**Dilute conductivity gain from randomly oriented spheroids**

A moulding compound filled with short glass fibres conducts heat through two phases: a continuous matrix and separate elongated particles. If the fibres are represented by spheroids, the temperature field around one of them can be found in closed form. Averaging over orientation then gives the effective conductivity to first order in the fibre volume fraction.

**1. Premises and notation**

1. Heat flow is steady, without sources, and follows Fourier's law. The heat flux is q = −K∇T, with conductivities independent of temperature.
2. The matrix is isotropic, with conductivity k_m > 0.
3. Each particle is a spheroid with semi-axes a₁ = a₂ and a₃ along unit vectors e₁, e₂, e₃. Its conductivity tensor has the same principal axes:

K_p = Σ_i k_p,i e_i e_iᵀ, with k_p,i > 0.

All particles have the same axis ratio and the same k_p,i. Their sizes may differ.

4. Temperature and normal heat flux are continuous at the particle surface, so there is no interface resistance.
5. The particles occupy a volume fraction f. The rotation that carries fixed axes into the particle axes is uniformly distributed over all rotations, with particles weighted by volume.
6. The suspension is dilute in the following sense. As f → 0, the mean gradient inside particles of a given orientation tends to that in a single particle embedded in an unbounded matrix, with the composite's mean gradient G imposed far away.

Sums over i or j run over the three axes. Angle brackets ⟨ ⟩ denote a volume average over the composite, and o(f) denotes a term that vanishes faster than f.

**2. The mean flux in terms of the particle gradient**

Let V be a representative volume of composite. Separating matrix and particles in the average flux gives

⟨q⟩ = −(1/V) [ ∫_matrix k_m ∇T dV + ∫_particles K_p ∇T dV ].

Add and subtract k_m∇T inside the particles. The terms with k_m then combine into an integral over the whole volume:

⟨q⟩ = −k_m G − (1/V) ∫_particles (K_p − k_m I) ∇T dV, where G = ⟨∇T⟩.  (1)

Here I is the unit tensor. Equation (1) has not yet used diluteness. It shows that the temperature field is needed only inside the particles. The effective conductivity is defined by ⟨q⟩ = −k_eff G, a scalar relation that the isotropic orientation distribution will justify in Section 6.

**3. A harmonic function outside the ellipsoid**

Take one particle centred at the origin, with coordinates x_i along its axes. The argument is no longer for three general semi-axes, so they are kept general here. For a point outside the particle, define λ > 0 by

Σ_j x_j²/(a_j² + λ) = 1.  (2)

The left side exceeds 1 at λ = 0 and decreases steadily to zero as λ grows. There is therefore one positive root, and λ = 0 on the particle surface. Define also

Δ(s) = √[(a₁² + s)(a₂² + s)(a₃² + s)],

g_i(λ) = ∫_λ^∞ ds / [(a_i² + s) Δ(s)].  (3)

The disturbance caused by the particle will be built from x_i g_i(λ). To show that this function satisfies Laplace's equation, write

H = Σ_j x_j²/(a_j² + λ)², H₃ = Σ_j x_j²/(a_j² + λ)³, S = Σ_j 1/(a_j² + λ).

Differentiating (2) with respect to x_j gives

∂_jλ = 2x_j / [(a_j² + λ)H], hence |∇λ|² = 4/H.  (4)

For the Laplacian of λ, take the divergence of H∂_jλ = 2x_j/(a_j² + λ). The result is

H∇²λ + ∇λ·∇H = 2S − 4H₃/H.

Differentiating H gives ∂_jH = 2x_j/(a_j² + λ)² − 2H₃∂_jλ. With (4),

∇λ·∇H = 4H₃/H − 8H₃/H = −4H₃/H.

The terms in H₃ cancel, leaving ∇²λ = 2S/H. The product and chain rules now give, with primes for derivatives with respect to λ,

∇²(x_i g_i) = 2g_i′ ∂_iλ + x_i (g_i″|∇λ|² + g_i′∇²λ)

= (4x_i/H) { g_i″ + g_i′ [1/(a_i² + λ) + S/2] }.  (5)

From (3), g_i′ = −1/[(a_i² + λ)Δ(λ)]. Since Δ′/Δ = S/2, logarithmic differentiation gives

g_i″/g_i′ = −1/(a_i² + λ) − S/2.

The brace in (5) is therefore zero, and x_i g_i(λ) is harmonic outside the particle.

It also vanishes far away. Let r be the distance from the origin. Equation (2) confines λ between r² minus the largest a_j² and r² minus the smallest, so λ/r² → 1. The integrand in (3) approaches s^(−5/2), whence g_i approaches (2/3)r⁻³. The function x_i g_i thus falls off at least as fast as r⁻².

**4. The uniform gradient inside one particle**

Let the distant gradient have component G_i along e_i. Consider this component alone and try

T_in = A_i x_i inside, T_out = G_i x_i + B_i x_i g_i(λ) outside.  (6)

The inside field is linear, so its flux is uniform and has zero divergence. The outside field is harmonic and has the required distant gradient. The constants A_i and B_i follow from the two surface conditions.

Continuity of temperature at λ = 0 requires

A_i = G_i + B_i g_i(0).  (7)

For the flux, the outward unit normal n is parallel to ∇λ. By (4), its components on the surface are n_j = x_j/(a_j²√H), and n·∇λ = 2/√H. Also g_i′(0) = −1/(a_i² a₁a₂a₃). The contribution from differentiating g_i is therefore

B_i x_i g_i′(0) n·∇λ = −2B_i n_i/(a₁a₂a₃).

Every term in the flux condition is proportional to n_i, so the condition holds over the entire surface if

k_p,i A_i = k_m [A_i − 2B_i/(a₁a₂a₃)].  (8)

Solving (8) for B_i gives

B_i = −(a₁a₂a₃/2) [(k_p,i − k_m)/k_m] A_i.

Define the depolarisation factor

L_i = (a₁a₂a₃/2) g_i(0) = (a₁a₂a₃/2) ∫₀^∞ ds / [(a_i² + s)Δ(s)].  (9)

Substitution of B_i into (7) yields A_i = G_i − L_i[(k_p,i − k_m)/k_m]A_i, or

A_i = G_i k_m / [k_m + L_i(k_p,i − k_m)].  (10)

The three components may be superposed because the equations are linear.

This solution is unique. Let w be the difference between two solutions with the same distant field and with disturbances that vanish at infinity. Outside the particle w is harmonic and decays at least as r⁻¹, with gradient at least as small as r⁻². Multiply the conduction equation for w by w and integrate over a large ball. The interface terms cancel by continuity, and the outer surface term vanishes as the radius grows. What remains is ∫∇w·K∇w dV = 0, where K is the local conductivity. Since K is positive definite, w is constant, and its decay makes that constant zero.

**5. Properties of the depolarisation factors**

Each L_i is positive. Their sum follows from Σ_i 1/(a_i² + s) = 2Δ′(s)/Δ(s):

Σ_i L_i = a₁a₂a₃ ∫₀^∞ [Δ′(s)/Δ(s)²] ds = a₁a₂a₃/Δ(0) = 1.  (11)

Hence 0 < L_i < 1. The denominator in (10) equals (1 − L_i)k_m + L_i k_p,i and is positive. Multiplying all semi-axes by a common factor and s by its square leaves (9) unchanged, so L_i depends on shape but not on size.

For a spheroid, a₁ = a₂ gives L₁ = L₂ = (1 − L₃)/2. For the prolate case, a₃ > a₁, substitute u = √(a₃² + s) in (9) and let h² = a₃² − a₁²:

L₃ = a₁²a₃ ∫_{a₃}^∞ du / [u²(u² − h²)].

The partial fractions 1/[u²(u² − h²)] = (1/h²)[1/(u² − h²) − 1/u²] make the integral elementary. With aspect ratio p = a₃/a₁ and eccentricity e = h/a₃ = √(1 − 1/p²),

L₃ = [(1 − e²)/e³] (artanh e − e), for p > 1.  (12)

For the oblate case, a₃ < a₁, put d² = a₁² − a₃². The same substitution gives

L₃ = (a₁²a₃/d³) [d/a₃ − arctan(d/a₃)], for p < 1.  (13)

For a sphere, the three factors are equal by symmetry, and (11) gives L_i = 1/3.

**6. The orientation average**

Define the dimensionless particle response along axis i by

β_i = (k_p,i − k_m) / [k_m + L_i(k_p,i − k_m)].  (14)

By (10), a particle with axes e_i has the uniform excess flux factor

(K_p − k_m I)∇T_in = k_m Σ_i β_i e_i e_iᵀ G.  (15)

Premise 6 permits (15) to be inserted in (1) with an error that vanishes as f → 0. Since the particle integral already carries a factor f, the resulting error in the mean flux is o(f). Thus

⟨q⟩ = −k_m [ I + f Σ_i β_i M_i ] G + o(f),  (16)

where M_i is the orientation average of e_i e_iᵀ.

The uniform distribution of rotations makes M_i unchanged by any rotation of the fixed axes. A symmetric tensor with this property has the same eigenvalue in every direction and is a multiple of I. Its trace is the average of e_i·e_i, which is 1. Hence M_i = I/3 for each i. The bracket in (16) is therefore a scalar times I, and comparison with ⟨q⟩ = −k_eff G gives

**k_eff/k_m = 1 + (f/3) Σ_i (k_p,i − k_m) / [k_m + L_i(k_p,i − k_m)] + o(f), with Σ_i L_i = 1.**  (17)

The factor 1/3 comes from orientation, while the denominators come from the field distortion around each particle.

**7. Consequences for isotropic particles**

Let k_p,i = k_p on all axes. For spheres, L_i = 1/3 and (17) becomes

k_eff/k_m = 1 + 3f(k_p − k_m)/(k_p + 2k_m) + o(f).  (18)

For long fibres at fixed k_p/k_m, let p → ∞. Then e → 1 and (1 − e²)artanh e → 0, so (12) gives L₃ → 0, while L₁ and L₂ tend to 1/2. The first-order coefficient of f tends to

(1/3) [ (k_p − k_m)/k_m + 4(k_p − k_m)/(k_p + k_m) ].  (19)

The effect of shape at fixed f can be placed in order as well. Let δ = (k_p − k_m)/k_m, so δ > −1, and write β(L) = δ/(1 + Lδ). Its second derivative is

β″(L) = 2δ³/(1 + Lδ)³.

This is positive for δ > 0. Jensen's inequality for a convex function then states that the mean of the three β(L_i) is at least β evaluated at their mean, 1/3. For −1 < δ < 0 the function is concave and the inequality reverses. In both cases the sphere has the smallest magnitude of first-order change among spheroids of the same k_p, with equality reserved for equal L_i when δ ≠ 0.

**8. Illustration: glass fibres in a moulding compound**

Consider a model moulding compound with an assumed matrix conductivity k_m = 0.25 W/(m K). The glass fibres are modelled as isotropic prolate spheroids with an assumed conductivity k_p = 1.0 W/(m K) and an assumed aspect ratio p = 10. Their volume fraction is set to f = 0.03, and their orientations are random. The first-order part of (17) is evaluated.

Equation (12), with e = 0.99499, gives L₃ = 0.02029. The sum rule then gives L₁ = L₂ = 0.4899. Equations (10) and (14) provide the remaining entries:

| Axis | L_i | Interior gradient ratio A_i/G_i | Response β_i |
|---|---|---|---|
| Along the fibre | 0.02029 | 0.9426 | 2.828 |
| Each transverse axis | 0.4899 | 0.4049 | 1.215 |

The mean response is

(β₁ + β₂ + β₃)/3 = (2 × 1.215 + 2.828)/3 = 1.752.

The effective conductivity ratio is therefore

k_eff/k_m = 1 + 0.03 × 1.752 = 1.0526,

and k_eff = 0.2631 W/(m K). This model composite conducts 5.26 percent better than its matrix.

At the same volume fraction and conductivities, spheres have a mean response of 1.500 by (18), and infinitely long fibres have 1.800 by (19). The chosen fibres lie between these two values. Their larger gain relative to spheres comes from the fibre axis: its small depolarisation factor leaves the interior gradient closer to the imposed gradient, so the more conductive glass carries a larger excess flux in that direction.

The mean response climbs from the sphere value towards the long-fibre limit as the aspect ratio grows, and most of the rise is complete at the chosen p = 10. The curve shows (β₁ + β₂ + β₃)/3 for randomly oriented prolate spheroids against p, with k_m = 0.25 W/(m K) and k_p = 1.0 W/(m K) held fixed; the horizontal lines mark the limits from (18) and (19).

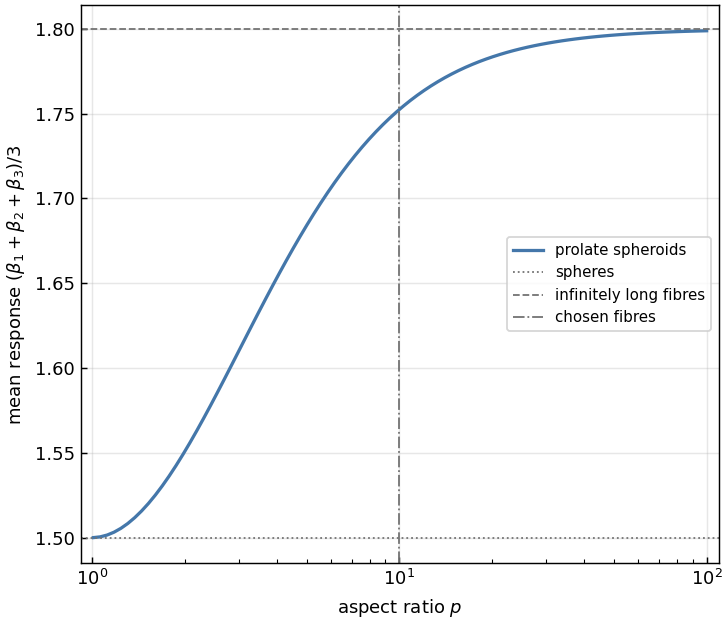

